# Linewidth roughness of a spacer whose outer edge copies the mandrel incompletely

## Definitions and result

A straight mandrel runs along $y$. One of its sidewalls carries a spacer of mean width $w_0$, and the mandrel is then removed. Let $i(y)$ and $o(y)$ be the displacements of the inner and outer spacer edges from their mean lines, both counted positive away from the mandrel. The width along a cut at fixed $y$ is

$$w_0+w(y),\qquad w(y)=o(y)-i(y).$$

The inner edge copies the mandrel edge exactly. It has zero mean displacement, variance $V$ and autocovariance

$$C(t)=\langle i(y+t)\,i(y)\rangle=V e^{-|t|/X},$$

where the brackets denote an ensemble average and $X>0$ is the correlation length.

The outer edge is a linearly filtered copy of the inner one. A component $e^{iky}$ of the inner edge, with $k$ the angular wavenumber, appears on the outer edge multiplied by

$$H(k)=\frac{1}{1+k^2L^2},\qquad L>0.$$

(In exponents such as $e^{iky}$ the letter $i$ is the imaginary unit; the edge is written $i(y)$.) The factor $H$ acts on amplitudes, so power is multiplied by $H^2$. The result to be derived is

$$\boxed{\;\sigma_w^2=\langle w^2\rangle=V\,\frac{L\,(X+2L)}{2\,(X+L)^2}\;}$$

The mean width $w_0$ cancels from $w$ and does not enter.

## First derivation: the power spectrum

**Spectrum of the width.** With the convention

$$S(k)=\int_{-\infty}^{\infty}C(t)\,e^{-ikt}\,dt,\qquad C(0)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,S(k),$$

the exponential autocovariance gives

$$S(k)=\frac{2VX}{1+k^2X^2}.$$

The width contains each inner-edge component multiplied by

$$H(k)-1=-\frac{k^2L^2}{1+k^2L^2}.$$

Squaring this factor gives the width spectrum and hence the variance:

$$\sigma_w^2=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\;\frac{2VX}{1+k^2X^2}\;\frac{k^4L^4}{(1+k^2L^2)^2}.$$

**Partial fractions.** Put $p=1/X$ and $q=1/L$, and first take $p\neq q$. Then

$$\sigma_w^2=\frac{Vp}{\pi}\int_{-\infty}^{\infty}\frac{k^4}{(k^2+p^2)(k^2+q^2)^2}\,dk.$$

With $z=k^2$, write

$$\frac{z^2}{(z+p^2)(z+q^2)^2}=\frac{A}{z+p^2}+\frac{B}{z+q^2}+\frac{D_0}{(z+q^2)^2}.$$

Multiplying by $z+p^2$ and setting $z=-p^2$ gives $A$. Multiplying by $(z+q^2)^2$ and setting $z=-q^2$ gives $D_0$. The behaviour $1/z$ at large $z$ requires $A+B=1$. Therefore

$$A=\frac{p^4}{(q^2-p^2)^2},\qquad B=\frac{q^2(q^2-2p^2)}{(q^2-p^2)^2},\qquad D_0=-\frac{q^4}{q^2-p^2}.$$

**Integration.** The required integrals are

$$\int_{-\infty}^{\infty}\frac{dk}{k^2+a^2}=\frac{\pi}{a},\qquad \int_{-\infty}^{\infty}\frac{dk}{(k^2+q^2)^2}=\frac{\pi}{2q^3}.$$

The second follows from the first by differentiation with respect to $a$ at $a=q$. Insertion gives

$$\sigma_w^2=Vp\left[\frac{p^3+q(q^2-2p^2)}{(q^2-p^2)^2}-\frac{q}{2(q^2-p^2)}\right]
=Vp\,\frac{2p^3-3p^2q+q^3}{2(q^2-p^2)^2}.$$

The numerator factors as

$$2p^3-3p^2q+q^3=(q-p)^2(q+2p).$$

The factor $(q-p)^2$ cancels against the denominator, so

$$\sigma_w^2=V\,\frac{p\,(q+2p)}{2(p+q)^2}.$$

**Return to lengths.** Substituting $p=1/X$ and $q=1/L$,

$$\sigma_w^2=V\,\frac{(X+2L)/(X^2L)}{2(X+L)^2/(X^2L^2)}=V\,\frac{L(X+2L)}{2(X+L)^2}.$$

The case $X=L$ follows by continuity. The squared factor $(H-1)^2$ lies between 0 and 1, so the integrand is bounded by the integrable function $S(k)/2\pi$ for every $L$. By dominated convergence the integral is continuous in $L$ at fixed $X$. At $X=L$ the formula gives $\sigma_w^2/V=3/8$.

## Second derivation: edge increments in real space

**The filter as a local average.** Consider the normalised kernel

$$g(s)=\frac{1}{2L}e^{-|s|/L},\qquad \int_{-\infty}^{\infty}g(s)\,ds=1.$$

Its action on a component $e^{iky}$ multiplies that component by

$$\int_{-\infty}^{\infty}g(s)e^{-iks}\,ds=\frac{1}{2L}\left[\frac{1}{1/L+ik}+\frac{1}{1/L-ik}\right]=\frac{1}{1+k^2L^2}.$$

This is $H(k)$. The outer edge is therefore a weighted average of the inner edge:

$$o(y)=\int_{-\infty}^{\infty}g(s)\,i(y-s)\,ds.$$

Since $g$ integrates to one, the width depends on increments of the inner edge:

$$w(y)=\int_{-\infty}^{\infty}g(s)\,\Delta_s\,ds,\qquad \Delta_s=i(y-s)-i(y).$$

**Variance from the structure function.** Define the mean squared increment

$$D(t)=\langle[i(y+t)-i(y)]^2\rangle=2[C(0)-C(t)]=2\left(1-e^{-|t|/X}\right)V.$$

The identity $2ab=a^2+b^2-(a-b)^2$, with $a=\Delta_s$ and $b=\Delta_{s'}$, gives

$$\langle\Delta_s\Delta_{s'}\rangle=\tfrac12\left[D(s)+D(s')-D(s-s')\right].$$

Multiply by $g(s)g(s')$ and integrate over both variables. The first two terms contribute equally, and

$$\sigma_w^2=\int_{-\infty}^{\infty}g(t)D(t)\,dt-\frac12\int_{-\infty}^{\infty}G(t)D(t)\,dt,\qquad G(t)=\int_{-\infty}^{\infty}g(s)g(s-t)\,ds.$$

**The kernel $G$.** For $t\ge0$, split the $s$ integral at 0 and $t$. The two outer intervals each contribute $(L/2)e^{-t/L}$ and the middle one contributes $t\,e^{-t/L}$, all multiplied by $1/(4L^2)$. As $G$ is even,

$$G(t)=\frac{L+|t|}{4L^2}\,e^{-|t|/L}.$$

**First integral.** Let $a=1/L+1/X=(X+L)/(XL)$. Then

$$\int_{-\infty}^{\infty}gD\,dt=V\,\frac{2}{L}\int_0^\infty\left(e^{-t/L}-e^{-at}\right)dt
=V\,\frac{2}{L}\left(L-\frac{XL}{X+L}\right)=\frac{2VL}{X+L}.$$

**Second integral.** By evenness,

$$\frac12\int_{-\infty}^{\infty}GD\,dt=\frac{V}{2L^2}\int_0^\infty(L+t)\left(e^{-t/L}-e^{-at}\right)dt.$$

The part with $e^{-t/L}$ integrates to $2L^2$. The part with $e^{-at}$ integrates to

$$\frac{L}{a}+\frac{1}{a^2}=\frac{XL^2}{X+L}+\frac{X^2L^2}{(X+L)^2}=L^2\,\frac{X(2X+L)}{(X+L)^2}.$$

Their difference gives

$$\frac12\int_{-\infty}^{\infty}GD\,dt=\frac V2\left[2-\frac{X(2X+L)}{(X+L)^2}\right]=V\,\frac{L(3X+2L)}{2(X+L)^2}.$$

**Difference.** Subtracting the second integral from the first,

$$\sigma_w^2=V\,\frac{4L(X+L)-L(3X+2L)}{2(X+L)^2}=V\,\frac{L(X+2L)}{2(X+L)^2}.$$

This is the boxed result, obtained without a power spectrum or a partial-fraction expansion.

## What each route assumes

**Common premises.** Both routes take the inner edge as an exact copy of the mandrel edge and the outer edge as its linear, deterministic image under $H$. No independent noise is added to the outer edge. Both edges are single-valued functions of $y$, and width is measured at fixed $y$. The line is unbounded in $y$, so no end corrections enter. The derivations use second moments and do not require Gaussian displacements.

**The spectral route.** This route, as written, assumes a stationary inner edge with finite variance and an integrable spectral density. The exponential correlation enters through $S(k)$. The filter enters through its value at each $k$, and its real-space kernel is not needed.

**The increment route.** The variance formula in terms of $D$ requires increments with zero mean and stationary second moments. It also requires the averages and integrals to be interchangeable. A sufficient condition is that $\int g\sqrt{D}\,dt$ is finite, because the Cauchy–Schwarz inequality gives

$$\langle|\Delta_s\Delta_{s'}|\rangle\le\sqrt{D(s)D(s')}.$$

For the exponential model $D/V\le2$, so the condition is met. The exponential correlation is used when $D$ is inserted.

The difference between the premises can be seen for an edge with $D(t)=c|t|$, $c>0$. Its mean squared increment grows without bound, so it has no finite stationary variance. The increment formula nevertheless gives

$$\sigma_w^2=cL-\frac{3cL}{4}=\frac{cL}{4}.$$

The exponential model approaches this case when $V$ and $X$ grow together with $V/X=c/2$ fixed. The boxed result then tends to $VL/(2X)=cL/4$, in agreement.

## Consequences for the two edges

**Dependence on the copying length.** Set $r=L/X$. The result becomes

$$\frac{\sigma_w^2}{V}=\frac{r(1+2r)}{2(1+r)^2}=\frac r2\left[1-\left(\frac{r}{1+r}\right)^2\right].$$

Its derivative with respect to $r$ is $(1+3r)/[2(1+r)^3]$, which is positive. At fixed $V$ and $X$, the width variance thus rises with $L$. It tends to zero for $L\to0$, where both edges coincide in shape, and to $V$ for $L\to\infty$, where the outer edge becomes straight. The second form also shows that $VL/(2X)$ is an upper bound and the leading term at small $r$.

**Outer edge and correlation.** The integrals of the second derivation also give

$$\langle o^2\rangle=\int_{-\infty}^{\infty}GC\,dt=V\,\frac{X(2X+L)}{2(X+L)^2},\qquad
\langle io\rangle=\int_{-\infty}^{\infty}gC\,dt=\frac{VX}{X+L}.$$

The correlation coefficient of the two edges is therefore

$$\rho=\frac{\langle io\rangle}{\sqrt{V\langle o^2\rangle}}=\sqrt{\frac{2X}{2X+L}}.$$

The variance lost by the outer edge is not the width variance. Subtraction gives

$$V-\langle o^2\rangle-\sigma_w^2=\frac{VXL}{(X+L)^2}>0,$$

so equating $\sigma_w^2$ with $V-\langle o^2\rangle$ would overestimate it.

**Placement of the spacer.** The centre line is displaced by $m=(i+o)/2$. Its variance is

$$\sigma_m^2=\frac{V+\langle o^2\rangle+2\langle io\rangle}{4}=V\,\frac{8X^2+9XL+2L^2}{8(X+L)^2}.$$

In the limit $L\to0$ this tends to $V$ while $\sigma_w^2$ tends to zero. Complete copying removes width roughness and leaves the mandrel roughness as placement roughness.

The width variance overtakes the outer-edge variance at $L=X$, as the plot of both against $L/X$ at fixed $V$ and $X$ shows. The centre-line variance, plotted alongside them, also falls as $L$ grows, but it levels off at a finite value while the outer edge becomes straight.

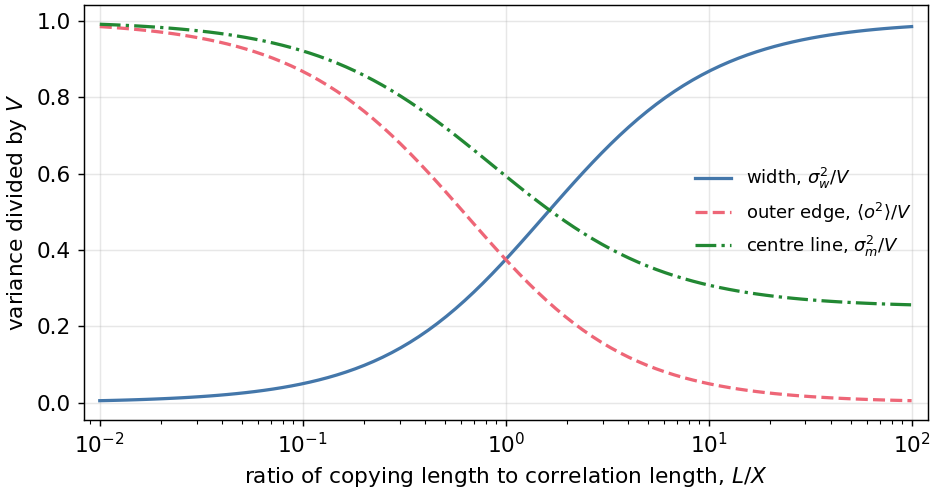

**Wavelength of the strongest width roughness.** The width spectrum is proportional to $z^2/[(z+p^2)(z+q^2)^2]$ with $z=k^2$. Setting its logarithmic derivative to zero gives

$$z^2-q^2z-2p^2q^2=0.$$

The positive root yields the spectral maximum

$$k_*=\frac1L\sqrt{\frac{1+\sqrt{1+8L^2/X^2}}{2}}.$$

The spectrum vanishes at $k=0$ and for $k\to\infty$, so this single positive stationary point is its maximum. The corresponding wavelength is $\lambda_*=2\pi/k_*$.

## Carbon mandrel with an SiO2 spacer

Consider a model carbon mandrel with $X=$ 40 nm under an SiO2 spacer of mean width 20 nm with $L=$ 5 nm. The materials enter through these lengths. The mandrel edge is given an assumed standard deviation $\sqrt V=$ 1.5 nm. The formulas above then give:

| Quantity | Value |
|---|---:|
| Variance ratio $\sigma_w^2/V$ | 0.0617 |
| Width standard deviation $\sigma_w$ | 0.373 nm |
| Width roughness, three times $\sigma_w$ | 1.12 nm |
| Relative width deviation $\sigma_w/w_0$ | 1.86 % |
| Outer-edge standard deviation | 1.37 nm |
| Edge correlation coefficient $\rho$ | 0.970 |
| Centre-line standard deviation $\sigma_m$ | 1.43 nm |
| Wavelength $\lambda_*$ of the spectral maximum | 31.0 nm |

The variance ratio, the correlation coefficient and the wavelength follow from $X$ and $L$ and do not depend on the assumed $V$. The standard deviations scale with $\sqrt V$.

If the two edges had the same individual variances but were uncorrelated, the width standard deviation would be $\sqrt{V+\langle o^2\rangle}=$ 2.03 nm. The smaller value of $\sigma_w$ in the table results from the positive covariance $\langle io\rangle$, which enters the width variance as $-2\langle io\rangle$.

The local sensitivity to the copying length is

$$\frac{d\ln\sigma_w^2}{d\ln L}=\frac{1+3r}{(1+r)(1+2r)},$$

at fixed $V$ and $X$. For this model it equals 0.978. The corresponding exponent for $\sigma_w$ is half as large, 0.489, which gives the fractional change of the width standard deviation per small fractional change of $L$.